# Appendix A. Splitting of a nearly free linear rotor by an axial $P_2$ anisotropy

## A.1 Premises and Hamiltonian

A homonuclear diatomic molecule is bound at a site of a rigid surface. The $z$ axis is the surface normal, and the unit vector $\mathbf n$ along the molecular axis has polar angles $\theta$ and $\phi$. The derivation rests on five premises.

1. The molecule is a rigid rotor in a $^1\Sigma_g^+$ electronic state, with two atoms of mass $m$ at a distance $r$. Its rotational energy is $B\,\mathbf j^2$, where $B=\hbar^2/(mr^2)$ is an energy and has the same value on the surface as in the gas. The angular momentum $\mathbf j$ is measured in units of $\hbar$, so that $\mathbf j^2=-\nabla^2$ on the unit sphere.
2. The centre of mass occupies one fixed state $\chi(\mathbf R)$, the same for all rotational states. With $V(\mathbf R,\mathbf n)$ the molecule–surface interaction, the rotor moves in the averaged potential $U(\mathbf n)=\int|\chi(\mathbf R)|^2\,V(\mathbf R,\mathbf n)\,d^3R$.
3. The $z$ axis is an $N$-fold symmetry axis of both $V$ and $|\chi|^2$, with $N\ge3$.
4. In the expansion of $U$ in spherical harmonics, terms of rank higher than 2 are omitted.
5. The two nuclei are identical, with spin $I=1/2$ for H₂ and $I=1$ for D₂. No term of the Hamiltonian acts on the nuclear spins.

The spherical harmonics $Y_{jk}(\theta,\phi)=\langle\mathbf n|jk\rangle$ are normalised and follow the Condon–Shortley phase convention. The quantum number $k$ is the projection of $\mathbf j$ on the surface normal. Boltzmann's constant is written $k_{\rm B}$.

Expand $U=\sum_{lq}U_{lq}Y_{lq}$. Interchanging the two atoms turns $\mathbf n$ into $-\mathbf n$ and leaves $U$ unchanged, whereas it multiplies $Y_{lq}$ by $(-1)^l$. All odd ranks therefore vanish, and premise 4 leaves $l=0$ and $l=2$. A rotation by $2\pi/N$ about $z$ also leaves $U$ unchanged and multiplies $Y_{lq}$ by $e^{2\pi iq/N}$, so $q$ must be a multiple of $N$. For $|q|\le2$ and $N\ge3$ this forces $q=0$.

The surviving anisotropic term is proportional to $Y_{20}$, and hence to the Legendre polynomial $P_2$. The constant term and the kinetic energy of the centre of mass are collected in $-\varepsilon_{\rm iso}$, with the zero of energy at the free molecule at rest in $j=0$. The total energy is then $-\varepsilon_{\rm iso}$ plus an eigenvalue of

$$
H=B\,\mathbf j^2+V_2P_2(\cos\theta),\qquad P_2(\cos\theta)=\tfrac12\left(3\cos^2\theta-1\right). \tag{A1}
$$

Since $P_2=1$ at $\theta=0$ and $P_2=-1/2$ at $\theta=\pi/2$, a positive $V_2$ favours a molecule lying parallel to the surface and a negative $V_2$ favours an upright one.

## A.2 Conserved quantities and nuclear-spin species

The potential in (A1) does not depend on $\phi$, so $H$ commutes with $j_z$ and $k$ is conserved. It is even under $\mathbf n\to-\mathbf n$, so the parity $(-1)^j$ is conserved as well. The matrix of $H$ in the basis $|jk\rangle$ thus separates into blocks, each with one value of $k$ and one parity.

Within a block, the free-rotor energies $Bj(j+1)$ are all different. The $2j+1$ degenerate states of a free level belong to different blocks and are not coupled to each other. Nondegenerate perturbation theory can therefore be applied block by block.

We label the eigenvalues $E_{jk}$ of a block in ascending order by the values of $j$ that the block contains, and define the shift

$$
\delta_{jk}=E_{jk}-Bj(j+1). \tag{A2}
$$

The operator $H$ is real, and complex conjugation turns $Y_{jk}$ into $(-1)^kY_{j,-k}$. Hence $E_{j,-k}=E_{jk}$ for any $V_2$. In what follows, $E_{11}$ and $\delta_{11}$ stand for both members of the pair $j=1$, $k=\pm1$.

The total wave function must change sign when two protons are exchanged and keep its sign when two deuterons are exchanged. By premise 1 the spatial part contributes the factor $(-1)^j$. The species with a symmetric nuclear-spin function is called ortho, and that with an antisymmetric one para. It follows that para-H₂ and ortho-D₂ have even $j$, with lowest level $j=0$, while ortho-H₂ and para-D₂ have odd $j$, with lowest level $j=1$. By premise 5 and the conservation of parity, $H$ does not connect the two species.

## A.3 Matrix elements of $P_2$

The recurrence relation of the spherical harmonics is

$$
\cos\theta\;Y_{jk}=a_{jk}Y_{j+1,k}+a_{j-1,k}Y_{j-1,k},\qquad
a_{jk}=\sqrt{\frac{(j+1)^2-k^2}{(2j+1)(2j+3)}}. \tag{A3}
$$

For $j=|k|$ the coefficient $a_{j-1,k}$ vanishes and the second term is absent. Applying (A3) twice gives

$$
\cos^2\theta\;Y_{jk}=a_{jk}a_{j+1,k}Y_{j+2,k}+\left(a_{jk}^2+a_{j-1,k}^2\right)Y_{jk}+a_{j-1,k}a_{j-2,k}Y_{j-2,k}, \tag{A4}
$$

where the last term is absent for $j-2<|k|$. By orthonormality, the diagonal element is

$$
\langle jk|\cos^2\theta|jk\rangle=\frac{(j+1)^2-k^2}{(2j+1)(2j+3)}+\frac{j^2-k^2}{(2j-1)(2j+1)}.
$$

Over the common denominator $(2j-1)(2j+1)(2j+3)$ the numerator is

$$
\begin{aligned}
(2j-1)\left[(j+1)^2-k^2\right]+(2j+3)\left(j^2-k^2\right)
&=4j^3+6j^2-1-2k^2(2j+1)\\
&=(2j+1)\left(2j^2+2j-1-2k^2\right).
\end{aligned}
$$

The factor $2j+1$ cancels. Using $(2j-1)(2j+3)=4j^2+4j-3$, the diagonal element of $P_2$ becomes

$$
d_{jk}\equiv\langle jk|P_2|jk\rangle
=\frac{3\left(2j^2+2j-1-2k^2\right)-\left(4j^2+4j-3\right)}{2(2j-1)(2j+3)}
=\frac{j(j+1)-3k^2}{(2j-1)(2j+3)}. \tag{A5}
$$

The constant in $P_2$ has no off-diagonal elements, so the first term of (A4) gives

$$
c_{jk}\equiv\langle j+2,k|P_2|jk\rangle=\tfrac32a_{jk}a_{j+1,k}
=\frac{3}{2(2j+3)}\sqrt{\frac{\left[(j+1)^2-k^2\right]\left[(j+2)^2-k^2\right]}{(2j+1)(2j+5)}}. \tag{A6}
$$

The last term of (A4) gives $\langle j-2,k|P_2|jk\rangle=c_{j-2,k}$, which is set to zero for $j-2<|k|$. No other elements occur in (A4), so each block is real, symmetric and tridiagonal. The couplings needed for $j=0$ and $j=1$ are

$$
c_{00}^2=\frac15,\qquad c_{10}^2=\frac{27}{175},\qquad c_{11}^2=\frac{18}{175}. \tag{A7}
$$

## A.4 Perturbation series and its range

Write an eigenfunction of one block as $\sum_lu_lY_{lk}$. The Schrödinger equation is then the three-term recurrence

$$
\left[Bl(l+1)+V_2d_{lk}-E\right]u_l+V_2\left(c_{lk}u_{l+2}+c_{l-2,k}u_{l-2}\right)=0. \tag{A8}
$$

For the state that reduces to $Y_{jk}$ at $V_2=0$, choose the normalisation $u_j=1$. The equation with $l=j$ reads

$$
\delta_{jk}=V_2d_{jk}+V_2\left(c_{jk}u_{j+2}+c_{j-2,k}u_{j-2}\right). \tag{A9}
$$

The remaining coefficients vanish at $V_2=0$. To first order in $V_2$, the equations with $l=j\pm2$ therefore contain the free-rotor energy differences and the coupling to $u_j$ alone. These differences are $B(4j+6)$ for $l=j+2$ and $-B(4j-2)$ for $l=j-2$, so

$$
u_{j+2}=-\frac{V_2\,c_{jk}}{B(4j+6)}+O(V_2^2),\qquad
u_{j-2}=\frac{V_2\,c_{j-2,k}}{B(4j-2)}+O(V_2^2). \tag{A10}
$$

Substituting (A10) and (A5) into (A9) gives the shift through second order:

$$
\delta_{jk}=V_2\,\frac{j(j+1)-3k^2}{(2j-1)(2j+3)}
+\frac{V_2^2}{B}\left[\frac{c_{j-2,k}^2}{4j-2}-\frac{c_{jk}^2}{4j+6}\right]
+O\!\left(\frac{V_2^3}{B^2}\right). \tag{A11}
$$

The range of the series follows from Kato's theorem. For a simple eigenvalue of a self-adjoint operator, at a distance $g$ from the rest of the spectrum, the perturbation series converges if the perturbation is bounded with norm less than $g/2$.

The constant $V_2/4$ can be removed from the perturbation, because it shifts all levels equally. Since $P_2$ lies between $-1/2$ and $1$, the remainder $V_2(P_2-\tfrac14)$ has norm $3|V_2|/4$. The smallest spacing in any block is $g=6B$, between $j=0$ and $j=2$. The series of every level therefore converges for

$$
|V_2|<4B. \tag{A12}
$$

The term "nearly free" refers to the limit $|V_2|/B\to0$ within this range.

## A.5 Splitting of the lowest levels

The first-order term of (A11) depends on $k$ through $k^2$. For $V_2\ne0$ it splits the level $j$ into $j+1$ sublevels: a singlet with $k=0$ and $j$ doublets. Because

$$
\sum_{k=-j}^{j}k^2=\tfrac13\,j(j+1)(2j+1),
$$

the sum of $d_{jk}$ over $k$ is zero. The degeneracy-weighted centre of each level is thus unshifted in first order.

**The level $j=0$.** Here $d_{00}=0$, and there is no first-order shift. The state couples to $|20\rangle$, which lies $6B$ higher, with $c_{00}^2=1/5$. Hence

$$
\delta_{00}=-\frac{V_2^2}{30B}+O\!\left(\frac{V_2^3}{B^2}\right). \tag{A13}
$$

The leading term is negative for either sign of $V_2$. The admixture $u_2=-V_2/(6\sqrt5\,B)$ from (A10) also aligns the molecule. The ground-state average of $P_2$ is

$$
p\equiv\langle P_2\rangle=2c_{00}u_2+O(V_2^2)=-\frac{V_2}{15B}+O\!\left(\frac{V_2^2}{B^2}\right), \tag{A14}
$$

in agreement with the Hellmann–Feynman relation $p=\partial E_{00}/\partial V_2$.

**The level $j=1$.** Equation (A5) gives $d_{10}=2/5$ and $d_{11}=-1/5$. Each state couples to the $j=3$ state of the same $k$, which lies $10B$ higher. With (A7), through second order,

$$
\delta_{10}=\frac{2V_2}{5}-\frac{27V_2^2}{1750B},\qquad
\delta_{11}=-\frac{V_2}{5}-\frac{9V_2^2}{875B}. \tag{A15}
$$

The gap between the singlet and the doublet is

$$
E_{10}-E_{11}=\frac{3V_2}{5}-\frac{9V_2^2}{1750B}+O\!\left(\frac{V_2^3}{B^2}\right). \tag{A16}
$$

Its leading term, $3V_2/5$, does not depend on $B$. For small positive $V_2$ the lower sublevel is the doublet, whose unperturbed density is proportional to $\sin^2\theta$. For small negative $V_2$ it is the singlet, with density proportional to $\cos^2\theta$.

**The level $j=2$.** Equation (A5) gives $d_{20}=2/7$, $d_{21}=1/7$ and $d_{22}=-2/7$. To first order, the transition $j=0\to2$ at energy $6B$ therefore splits into three components, at $6B+2V_2/7$, $6B+V_2/7$ and $6B-2V_2/7$. Their upper states have degeneracies 1, 2 and 2.

## A.6 Binding energies of the two spin species

Define the binding energy $\varepsilon_{jk}$ as the energy needed to take the molecule from the adsorbed state $(j,k)$ to a free state at rest with the same $j$. For $j=0$ and $j=1$, that free state is the lowest one of the respective spin species. The rotational energy $Bj(j+1)$ cancels in the difference, leaving

$$
\varepsilon_{jk}=Bj(j+1)-\left(-\varepsilon_{\rm iso}+E_{jk}\right)=\varepsilon_{\rm iso}-\delta_{jk}. \tag{A17}
$$

By premise 2, $\varepsilon_{\rm iso}$ is common to both species of one isotopologue. The excess binding of a $j=1$ sublevel over $j=0$ is then

$$
\Delta_k\equiv\varepsilon_{1k}-\varepsilon_{00}=\delta_{00}-\delta_{1k}=2B-\left(E_{1k}-E_{00}\right). \tag{A18}
$$

Let $\Delta=\max(\Delta_0,\Delta_1)$ denote the value for the lower sublevel. In the nearly free limit this is $\Delta_1$ for $V_2>0$ and $\Delta_0$ for $V_2<0$. Equations (A13) and (A15) give, through second order,

$$
\Delta=
\begin{cases}
\dfrac{V_2}{5}-\dfrac{121\,V_2^2}{5250\,B}, & V_2>0,\\
\dfrac{2|V_2|}{5}-\dfrac{47\,V_2^2}{2625\,B}, & V_2<0.
\end{cases} \tag{A19}
$$

The lower $j=1$ sublevel gains binding energy in first order, whereas $j=0$ gains it in second order. For a small anisotropy of either sign, ortho-H₂ in its lower sublevel is therefore bound more strongly than para-H₂. For deuterium the names are interchanged: para-D₂ in its lower sublevel is bound more strongly than ortho-D₂.

## A.7 The sign of $\Delta$ at arbitrary anisotropy

A variational argument extends the inequality $\Delta>0$ to every nonzero $V_2$ in (A1). Let $\psi_0(\theta)$ be the real, normalised eigenfunction belonging to $E_{00}$, and let $\langle\cdots\rangle$ denote averages in this state. For a smooth real function $f$ on the sphere, the equation $(H-E_{00})\psi_0=0$ implies

$$
f\psi_0\,(H-E_{00})\,f\psi_0=-Bf\psi_0\left(\psi_0\nabla^2f+2\nabla f\cdot\nabla\psi_0\right)=-Bf\,\nabla\cdot\left(\psi_0^2\nabla f\right).
$$

The sphere has no boundary, so integration by parts gives

$$
\int f\psi_0\,(H-E_{00})\,f\psi_0\,d\Omega=B\left\langle|\nabla f|^2\right\rangle. \tag{A20}
$$

Choose first $f=\cos\theta$. The function $f\psi_0$ has odd parity and $k=0$, so it lies in the block whose lowest eigenvalue is $E_{10}$. Choose next $f=\sin\theta\cos\phi$. Then $f\psi_0$ has odd parity and is a combination of $k=1$ and $k=-1$, two blocks with the lowest eigenvalue $E_{11}$.

For both choices, differentiation gives $|\nabla f|^2=1-f^2$. The squared norm of $f\psi_0$ is $\langle f^2\rangle$, and the Rayleigh–Ritz principle applied to (A20) yields

$$
E_{1k}-E_{00}\le B\,\frac{1-\langle f^2\rangle}{\langle f^2\rangle},
\qquad\text{that is,}\qquad
\Delta_k\ge3B-\frac{B}{\langle f^2\rangle}.
$$

From the definition of $p$, $\langle\cos^2\theta\rangle=(1+2p)/3$. Since $\psi_0$ does not depend on $\phi$, $\langle\sin^2\theta\cos^2\phi\rangle=\tfrac12\langle\sin^2\theta\rangle=(1-p)/3$. Both averages are positive, and

$$
\Delta_0\ge\frac{6Bp}{1+2p},\qquad \Delta_1\ge-\frac{3Bp}{1-p}. \tag{A21}
$$

It remains to fix the sign of $p$. The trial function $Y_{00}$ has mean energy zero, and for $V_2\ne0$ it is not an eigenfunction, because $c_{00}\ne0$. Hence $E_{00}<0$. Since $E_{00}=B\langle\mathbf j^2\rangle+V_2p$ and $\langle\mathbf j^2\rangle\ge0$, it follows that $V_2p<0$.

For $V_2<0$, therefore, $p$ is positive and so is the first bound in (A21). For $V_2>0$, $p$ is negative and the second bound is positive. Under premises 1–5, $\Delta>0$ for every $V_2\ne0$. Inserting (A14) into the two bounds reproduces the first-order terms of (A19).

How large is the excess binding once the rotor is no longer nearly free? The figure shows $\Delta/B$ against $V_2/B$ from diagonalising (A8) with the eight lowest basis functions of each block, together with the second-order series (A19) and the positive bound of (A21); the vertical lines mark the range (A12). The excess binding vanishes only at $V_2=0$, grows faster for negative than for positive $V_2$ and stays above the bound, whereas the truncated series overestimates it at large negative $V_2$ and underestimates it at large positive $V_2$.

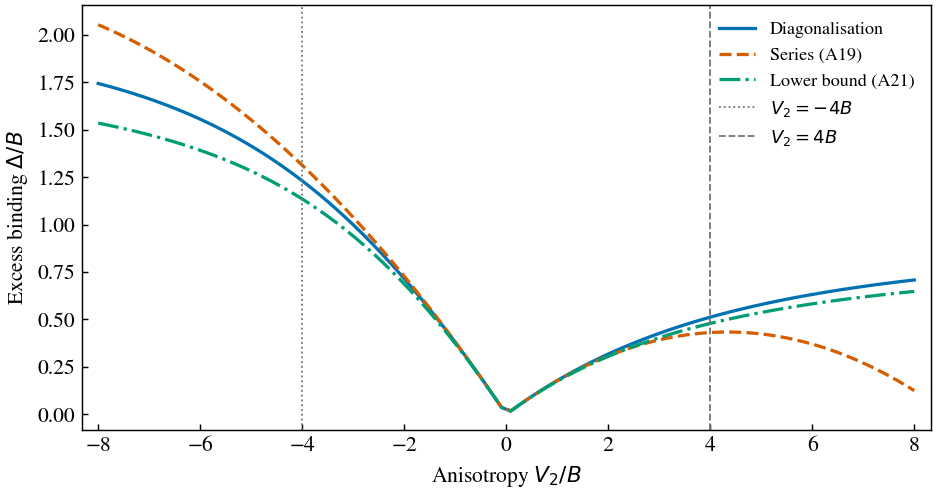

## A.8 Thermal population of the sublevels

The inequality $\Delta>0$ concerns the lower sublevel. With equal weights on the three states of $j=1$, (A15) gives a mean shift of $-3V_2^2/(250B)$. Together with (A13), the mean excess binding through second order is

$$
\overline\Delta=\tfrac13\left(\Delta_0+2\Delta_1\right)=-\frac{V_2^2}{30B}+\frac{3V_2^2}{250B}=-\frac{8V_2^2}{375B}. \tag{A22}
$$

This is negative. In the nearly free limit, the preference for $j=1$ thus requires an excess population in the lower sublevel.

To include the populations, add a sixth premise: the adsorbed molecules are dilute and do not interact, and each spin species is in equilibrium with its own ideal gas at temperature $T$. Let $\beta=1/(k_{\rm B}T)$. The number $N_j$ of adsorbed molecules in level $j$ is proportional to $\sum_ke^{\beta(\varepsilon_{\rm iso}-E_{jk})}$, and the gas density $n_j$ is proportional to $(2j+1)e^{-\beta Bj(j+1)}$.

The fugacity and the nuclear-spin degeneracy of a species multiply both expressions and cancel in $N_j/n_j$. The translational factor of the gas does not depend on $j$. The enrichment of $j=1$ over $j=0$ on the surface, relative to the gas, is therefore

$$
S\equiv\frac{N_1/N_0}{n_1/n_0}=\tfrac13\left(e^{\beta\Delta_0}+2e^{\beta\Delta_1}\right). \tag{A23}
$$

As $T\to0$ the larger exponent dominates and $k_{\rm B}T\ln S\to\Delta$, so $S>1$ at sufficiently low temperature.

For small $V_2$ at fixed $T$, the expansion of $\ln S$ through second order is $\beta\overline\Delta$ plus $\beta^2/2$ times the variance of $\Delta_k$ over the three states. The first-order shifts give this variance as $\tfrac13\left(\tfrac4{25}+\tfrac2{25}\right)V_2^2=2V_2^2/25$. With (A22),

$$
\ln S=\frac{V_2^2}{25\,(k_{\rm B}T)^2}\left(1-\frac{8k_{\rm B}T}{15B}\right)+O(V_2^3). \tag{A24}
$$

To this order the surface is enriched in $j=1$ when $k_{\rm B}T<15B/8$.

## A.9 Numerical illustration

Consider a model of H₂ and D₂ physisorbed at a fourfold site of Cu(100), so that $N=4$. The atomic masses are 1.008 amu and 2.014 amu, and the temperature is 10 K. Both molecules are given an assumed bond length of 0.75 Å and an anisotropy of assumed magnitude $|V_2|$ = 3 meV, taken with either sign. The results rest on these two assumed parameters and are those of the model.

Premise 1 gives $B$ = 7.37 meV for H₂ and $B$ = 3.69 meV for D₂, so (A12) holds for both. The first-order gap of $j=1$ has the same magnitude in all four cases, $3|V_2|/5$ = 1.80 meV, or 14.5 cm⁻¹.

In the table, "series" means the expansion through second order. "Matrix" means diagonalisation of (A8) with the eight lowest basis functions of each block. The bound is the positive one of (A21), with $p=\partial E_{00}/\partial V_2$ taken from the matrix eigenvalue. The enrichment $S$ also uses the matrix eigenvalues. Energies are in meV.

| Quantity | H₂, $V_2>0$ | H₂, $V_2<0$ | D₂, $V_2>0$ | D₂, $V_2<0$ |
|---|---|---|---|---|
| $V_2/B$ | 0.407 | -0.407 | 0.813 | -0.813 |
| $\delta_{00}$, series (A13) | -0.041 | -0.041 | -0.081 | -0.081 |
| $\delta_{10}$, series (A15) | 1.181 | -1.219 | 1.162 | -1.238 |
| $\delta_{11}$, series (A15) | -0.613 | 0.587 | -0.625 | 0.575 |
| $E_{10}-E_{11}$, series (A16) | 1.794 | -1.806 | 1.787 | -1.813 |
| $E_{10}-E_{11}$, matrix | 1.793 | -1.806 | 1.786 | -1.811 |
| $\Delta$, series (A19) | 0.572 | 1.178 | 0.544 | 1.156 |
| $\Delta$, matrix | 0.572 | 1.177 | 0.546 | 1.153 |
| Lower bound on $\Delta$ (A21) | 0.567 | 1.169 | 0.537 | 1.136 |
| $S$ (A23) | 1.38 | 1.63 | 1.34 | 1.58 |

In all four cases the series values of the gap and of $\Delta$ agree with the matrix values to within 1 percent, and $\Delta$ lies above its positive lower bound. The excess binding is about twice as large for $V_2<0$ as for $V_2>0$, following the ratio of the first-order terms in (A19). It is smaller for D₂ than for H₂ at the same $V_2$, because the negative second-order term is proportional to $1/B$. At 10 K, $S$ exceeds unity in each case: relative to $j=0$, the model surface is enriched in the $j=1$ molecules, ortho-H₂ and para-D₂.